\section{Zero-reflection index for a transparent film on absorbing silicon}

\subsection{Premises and conventions}

A plane monochromatic wave of vacuum wavelength $\lambda$ travels in the $+z$ direction and meets a stack of three media at normal incidence. The ambient fills $z<0$ and has the real index $n_0>0$. A film of thickness $d$ fills $0<z<d$ and has the real index $n_1>0$, so it is lossless. The silicon fills $z>d$. It is taken as semi-infinite, so that no wave returns from its far side. All three media are linear, homogeneous, isotropic and non-magnetic, and their interfaces are flat and carry no surface currents.

Fields vary in time as $e^{+i\omega t}$. With this convention an absorbing medium has an index with a negative imaginary part, and the silicon index is written
\begin{equation}
N_s=n_s-ik,\qquad n_s>n_0,\qquad k>0 .
\label{eq:index}
\end{equation}
With $q=2\pi/\lambda=\omega/c$, the wave in the silicon is proportional to $e^{-iN_sqz}=e^{-in_sqz}e^{-kqz}$. It advances and decays towards $+z$, as absorption requires. All indices are the values at the wavelength $\lambda$.

The quantities sought are the film index $n_1$ and the thickness $d$ for which the reflectance vanishes. The derivation shows that the two conditions together are necessary and sufficient.

\subsection{Fields in the film}

Let the electric field be $E(z)$ along $x$ and the magnetic field $H(z)$ along $y$. The scaled magnetic field $h=\mu_0cH$ has the same dimension as $E$. In a medium of index $N$, Maxwell's two curl equations become
\begin{equation}
\frac{dE}{dz}=-iq\,h,\qquad \frac{dh}{dz}=-iqN^2E .
\label{eq:maxwell}
\end{equation}
For a wave $E\propto e^{-iNqz}$ the first equation gives $h=NE$. For a wave travelling in the opposite direction, $E\propto e^{+iNqz}$, it gives $h=-NE$.

Both $E$ and $h$ are tangential to the interfaces and are therefore continuous there. Since the silicon holds a forward wave alone, the fields at its surface satisfy
\begin{equation}
h(d)=N_sE(d).
\label{eq:bottom}
\end{equation}
Inside the film $N=n_1$. The solution of \eqref{eq:maxwell} that takes the values $E(d)$ and $h(d)$ at $z=d$ is
\begin{align}
E(z)&=E(d)\cos[n_1q(d-z)]+\frac{i}{n_1}h(d)\sin[n_1q(d-z)],\\
h(z)&=in_1E(d)\sin[n_1q(d-z)]+h(d)\cos[n_1q(d-z)] .
\end{align}
Differentiation confirms both equations of \eqref{eq:maxwell}, and the sines vanish at $z=d$. Define the phase thickness
\begin{equation}
\delta=n_1qd=\frac{2\pi n_1d}{\lambda}.
\label{eq:delta}
\end{equation}
At the front of the film, \eqref{eq:bottom} then gives
\begin{align}
E(0)&=E(d)\left[\cos\delta+\frac{iN_s}{n_1}\sin\delta\right],\label{eq:E0}\\
h(0)&=E(d)\left[N_s\cos\delta+in_1\sin\delta\right].\label{eq:h0}
\end{align}

\subsection{Reflection amplitude}

In the ambient the incident wave has amplitude $E_i$ at $z=0$ and the reflected wave has amplitude $rE_i$. Their magnetic fields have opposite signs, so
\begin{equation}
E(0)=E_i(1+r),\qquad h(0)=n_0E_i(1-r).
\end{equation}
Elimination of $E_i$ gives
\begin{equation}
r=\frac{n_0E(0)-h(0)}{n_0E(0)+h(0)} .
\end{equation}
Insert \eqref{eq:E0} and \eqref{eq:h0}, cancel $E(d)$, and multiply numerator and denominator by $n_1$. The result is $r=A/B$ with
\begin{align}
A&=n_1(n_0-N_s)\cos\delta+i(n_0N_s-n_1^2)\sin\delta,\label{eq:A}\\
B&=n_1(n_0+N_s)\cos\delta+i(n_0N_s+n_1^2)\sin\delta.\label{eq:B}
\end{align}

The denominator has no zero. To prove this, consider the quantity $S=\operatorname{Re}(Eh^*)$, which is proportional to the time-averaged power flux. In the film, \eqref{eq:maxwell} gives
\begin{equation}
\frac{dS}{dz}=\operatorname{Re}\left(-iq|h|^2+iqn_1^2|E|^2\right)=0,
\end{equation}
and therefore $S(0)=S(d)=n_s|E(d)|^2>0$. If $B$ were zero, then $h(0)=-n_0E(0)$ would hold and $S(0)=-n_0|E(0)|^2$ could not be positive. Hence $B\neq0$, and $r=0$ is equivalent to $A=0$.

The same flux fixes the use of the reflectance $R=|r|^2$. In the ambient $S=n_0|E_i|^2(1-R)$, so the fraction $1-R$ of the incident power crosses the lossless film and enters the silicon. At $R=0$ all of the incident power enters it.

\subsection{The two real conditions}

Substitute $N_s=n_s-ik$ into \eqref{eq:A}. The term $-iN_s$-type products separate as $n_0-N_s=(n_0-n_s)+ik$ and $i n_0N_s=in_0n_s+n_0k$. The real and imaginary parts of $A=0$ are
\begin{align}
n_1(n_0-n_s)\cos\delta+n_0k\sin\delta&=0,\label{eq:real}\\
n_1k\cos\delta+(n_0n_s-n_1^2)\sin\delta&=0.\label{eq:imag}
\end{align}
These are two homogeneous linear equations for the pair $(\cos\delta,\sin\delta)$. This pair cannot be $(0,0)$, because its squares add to one. A solution therefore requires the determinant of the coefficients to vanish:
\begin{equation}
n_1\left[(n_s-n_0)(n_1^2-n_0n_s)-n_0k^2\right]=0 .
\label{eq:det}
\end{equation}
Since $n_1>0$ and $n_s>n_0$, division is allowed and yields the index condition
\begin{equation}
\boxed{\,n_1^2=n_0\left[n_s+\frac{k^2}{n_s-n_0}\right]\,}.
\label{eq:result}
\end{equation}
No thickness can produce zero reflectance unless \eqref{eq:result} holds.

Conversely, let \eqref{eq:result} hold. The determinant is then zero. The coefficients in \eqref{eq:real} are nonzero, so the row of \eqref{eq:imag} is a multiple of that of \eqref{eq:real}. Any $\delta$ that satisfies \eqref{eq:real} also satisfies \eqref{eq:imag}. In \eqref{eq:real} $\cos\delta$ cannot vanish, because $n_0k\sin\delta$ would then be nonzero. Division by $\cos\delta$ gives
\begin{equation}
\tan\delta=\frac{n_1(n_s-n_0)}{n_0k}.
\label{eq:tan}
\end{equation}
Conditions \eqref{eq:result} and \eqref{eq:tan} are thus together necessary and sufficient for $R=0$.

\subsection{Thickness and departure from a quarter wave}

The right-hand side of \eqref{eq:tan} is positive. Its smallest positive solution lies between zero and $\pi/2$, and the full set of positive solutions is
\begin{equation}
\delta_m=\delta_0+m\pi,\qquad
\delta_0=\arctan\frac{n_1(n_s-n_0)}{n_0k},\qquad m\ge0\ \text{an integer}.
\end{equation}
A quarter-wave film has $\delta=\pi/2$. Let $\psi=\pi/2-\delta_0$ be the departure from it. Since the tangents of complementary angles are reciprocal,
\begin{equation}
\psi=\arctan\frac{n_0k}{n_1(n_s-n_0)} .
\label{eq:psi}
\end{equation}
The thicknesses follow from \eqref{eq:delta}:
\begin{equation}
d_m=\frac{\lambda}{4n_1}-\frac{\lambda\psi}{2\pi n_1}+\frac{m\lambda}{2n_1}.
\label{eq:thickness}
\end{equation}
The thinnest solution is thinner than a quarter wave because $\psi>0$. Each further solution adds a half wave in the film. When $k$ tends to zero at fixed $n_s$ and $n_0$, \eqref{eq:result} tends to $n_1^2=n_0n_s$ and $\psi$ tends to zero, which is the quarter-wave condition for a transparent substrate.

\subsection{The substrate phase}

The departure $\psi$ can be traced to the phase of reflection at the silicon surface. Write the cosine and sine in \eqref{eq:A} and \eqref{eq:B} as exponentials. The coefficients then factor:
\begin{align}
A&=\frac{1}{2}\left[(n_0-n_1)(n_1+N_s)e^{i\delta}+(n_0+n_1)(n_1-N_s)e^{-i\delta}\right],\\
B&=\frac{1}{2}\left[(n_0+n_1)(n_1+N_s)e^{i\delta}+(n_0-n_1)(n_1-N_s)e^{-i\delta}\right].
\end{align}
Division of both brackets by $(n_0+n_1)(n_1+N_s)e^{i\delta}$ gives
\begin{equation}
r=\frac{r_a+r_se^{-2i\delta}}{1+r_ar_se^{-2i\delta}},\qquad
r_a=\frac{n_0-n_1}{n_0+n_1},\qquad r_s=\frac{n_1-N_s}{n_1+N_s}.
\label{eq:airy}
\end{equation}
Here $r_a$ is the amplitude at the ambient--film interface and $r_s$ is that at the film--silicon interface. Multiplying the numerator and denominator of $r_s$ by the conjugate of the denominator gives
\begin{equation}
r_s=\frac{n_1^2-n_s^2-k^2+2n_1k\,i}{(n_1+n_s)^2+k^2}=|r_s|e^{i\phi}.
\end{equation}
Its imaginary part is positive, so the phase can be chosen with $0<\phi<\pi$:
\begin{equation}
\phi=\arccos\frac{n_1^2-n_s^2-k^2}{\sqrt{(n_1^2-n_s^2-k^2)^2+4n_1^2k^2}} .
\end{equation}

The index condition also fixes the sign of $r_a$. Subtraction of $n_0^2$ from \eqref{eq:result} gives
\begin{equation}
n_1^2-n_0^2=n_0\left[(n_s-n_0)+\frac{k^2}{n_s-n_0}\right]>0 .
\label{eq:above}
\end{equation}
Thus $n_1>n_0$ and $r_a=-\rho$, where $\rho=(n_1-n_0)/(n_1+n_0)>0$. Zero reflection in \eqref{eq:airy} requires $|r_s|e^{i(\phi-2\delta)}=\rho$. The moduli must agree, and $2\delta-\phi$ must be a multiple of $2\pi$. Since $\phi/2$ lies between zero and $\pi/2$, it is the smallest positive solution:
\begin{equation}
\delta_0=\frac{\phi}{2},\qquad \psi=\frac{\pi-\phi}{2}.
\end{equation}
The thickness correction is therefore half the amount by which the substrate phase falls short of $\pi$.

\subsection{A lower bound on the film index}

The bracket in \eqref{eq:above} is a sum of two positive terms whose product is $k^2$. By the inequality between arithmetic and geometric means, this sum is at least $2k$. Hence
\begin{equation}
n_1^2\ge n_0(n_0+2k),
\label{eq:floor}
\end{equation}
with equality when $n_s=n_0+k$. For a given ambient and extinction coefficient, no choice of $n_s>n_0$ permits a zero with a lower film index.

The required film index may also exceed the real part of the silicon index. From \eqref{eq:result},
\begin{equation}
n_1^2-n_s^2=\frac{n_0k^2-n_s(n_s-n_0)^2}{n_s-n_0},
\end{equation}
so $n_1>n_s$ holds when $n_0k^2>n_s(n_s-n_0)^2$.

\subsection{Reflectance when a condition is missed}

First keep the index at \eqref{eq:result} and let the phase thickness be $\delta_0+\eta$. Since $r_se^{-2i\delta_0}=\rho$, \eqref{eq:airy} becomes
\begin{equation}
r=-\rho\,\frac{1-e^{-2i\eta}}{1-\rho^2e^{-2i\eta}} .
\end{equation}
The squared moduli of numerator and denominator follow from $|1-e^{-2i\eta}|^2=4\sin^2\eta$ and $|1-\rho^2e^{-2i\eta}|^2=(1-\rho^2)^2+4\rho^2\sin^2\eta$. With $2\rho/(1-\rho^2)=(n_1^2-n_0^2)/(2n_0n_1)$ the reflectance is
\begin{equation}
R=\frac{F\sin^2\eta}{1+F\sin^2\eta},\qquad
F=\left(\frac{n_1^2-n_0^2}{2n_0n_1}\right)^2 .
\label{eq:error}
\end{equation}
A thickness error $\Delta$ corresponds to $\eta=2\pi n_1\Delta/\lambda$. A quarter-wave film of the correct index corresponds to $\eta=\psi$.

Next let the film have another index, and choose its thickness for the lowest reflectance. Put $a=|r_a|$ and $b=|r_s|$, and let $\theta$ be the phase of $r_ar_se^{-2i\delta}$. For $a>0$, \eqref{eq:airy} gives
\begin{equation}
1-R=\frac{(1-a^2)(1-b^2)}{1+a^2b^2+2ab\cos\theta}.
\end{equation}
Both $a$ and $b$ are less than one, because $n_0$, $n_1$ and $n_s$ are positive. As $d$ varies, $\theta$ takes every value. The right-hand side is largest at $\cos\theta=-1$, and the lowest reflectance is
\begin{equation}
R_{\min}=\left(\frac{a-b}{1-ab}\right)^2 .
\label{eq:min}
\end{equation}
It vanishes when $a=b$. Equating $1-a^2=4n_0n_1/(n_0+n_1)^2$ with $1-b^2=4n_1n_s/[(n_1+n_s)^2+k^2]$ gives
\begin{equation}
n_0(n_1^2+n_s^2+k^2)=n_s(n_0^2+n_1^2),
\end{equation}
which rearranges to \eqref{eq:result}. The balance of the two interface reflections thus reproduces the index condition.

\subsection{Numerical illustration: silicon in the ultraviolet}

Consider a silicon sensor for wafer inspection, illuminated from vacuum at $\lambda=280$~nm, with $n_0=1$. The silicon is represented by a model substrate with the assumed values $n_s=3$ and $k=5$. The numbers below are results of this model.

Equation \eqref{eq:result} gives
\begin{equation}
n_1=\sqrt{n_0\left[n_s+\frac{k^2}{n_s-n_0}\right]}=3.94.
\end{equation}
This exceeds $n_s$, and it lies above the bound 3.32 from \eqref{eq:floor}. Equation \eqref{eq:tan} gives $\delta_0=1.01$~rad, and the thinnest film has
\begin{equation}
d_0=\frac{\lambda\delta_0}{2\pi n_1}=11.4\ \mathrm{nm}.
\end{equation}
A quarter wave in the same film is 17.8~nm. The substrate phase accounts for the difference of 6.40~nm.

The reflectances of the model compare as follows.
\begin{center}
\begin{tabular}{lc}
Surface & $R$ \\
\hline
Bare substrate & 0.707 \\
Film with $n_1=\sqrt{n_0n_s}$, best thickness & 0.363 \\
Film with $n_1$ from \eqref{eq:result}, quarter wave & 0.494 \\
Film with $n_1$ from \eqref{eq:result}, thickness $d_0$ & 0
\end{tabular}
\end{center}
The first entry is $|(n_0-N_s)/(n_0+N_s)|^2$, the second follows from \eqref{eq:min}, and the third from \eqref{eq:error} with $\eta=\psi$. A thickness error of 1~nm about $d_0$ raises the reflectance from zero to 0.0257. In this model, the index and the phase-corrected thickness must both be met for all of the incident power to enter the substrate.

The need for both conditions, \eqref{eq:result} and \eqref{eq:tan}, shows in the reflectance $R=|A/B|^2$ from \eqref{eq:A} and \eqref{eq:B}, plotted against the film thickness for the two film indices of the table, with $\lambda=280$~nm, $n_0=1$, $n_s=3$ and $k=5$ held fixed. The film that meets the index condition reaches zero at $d_0$, before its own quarter-wave thickness, which the second vertical line marks. The film with $n_1=\sqrt{n_0n_s}$ falls no lower than 0.363 at any thickness.

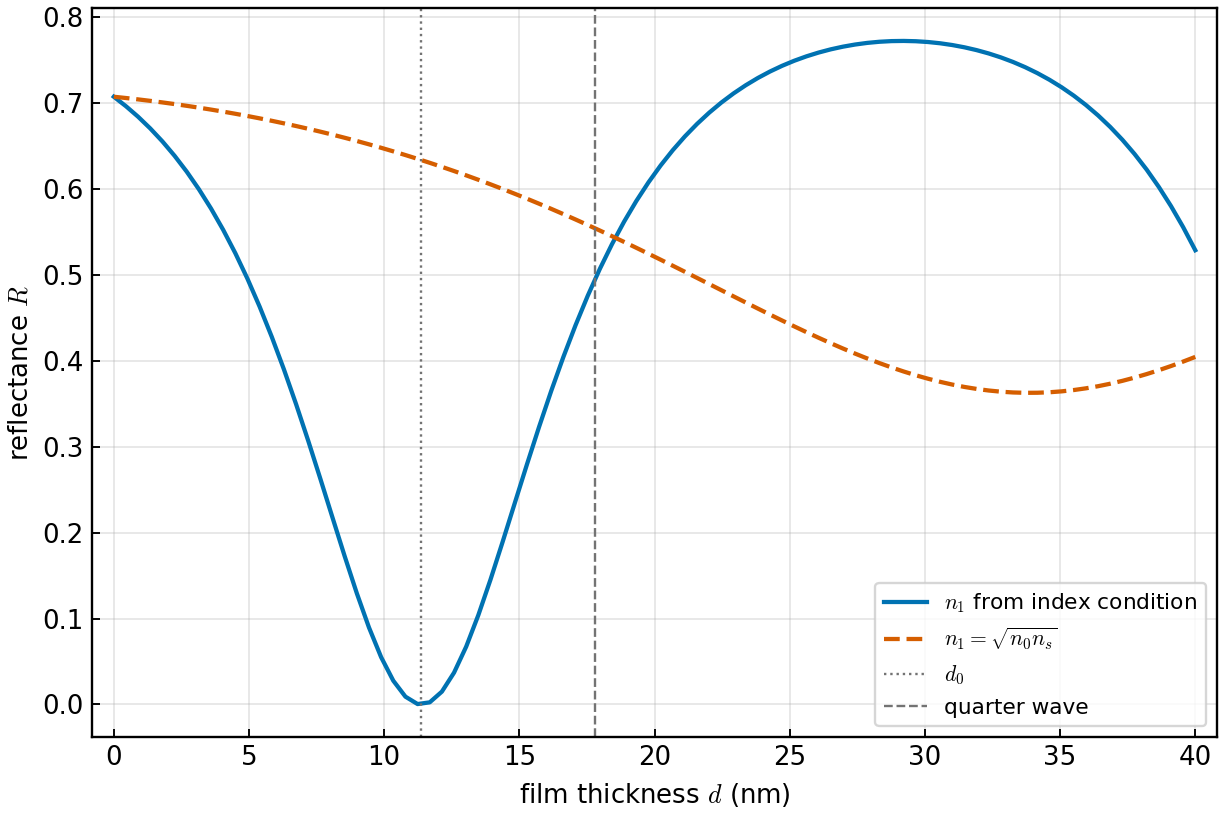

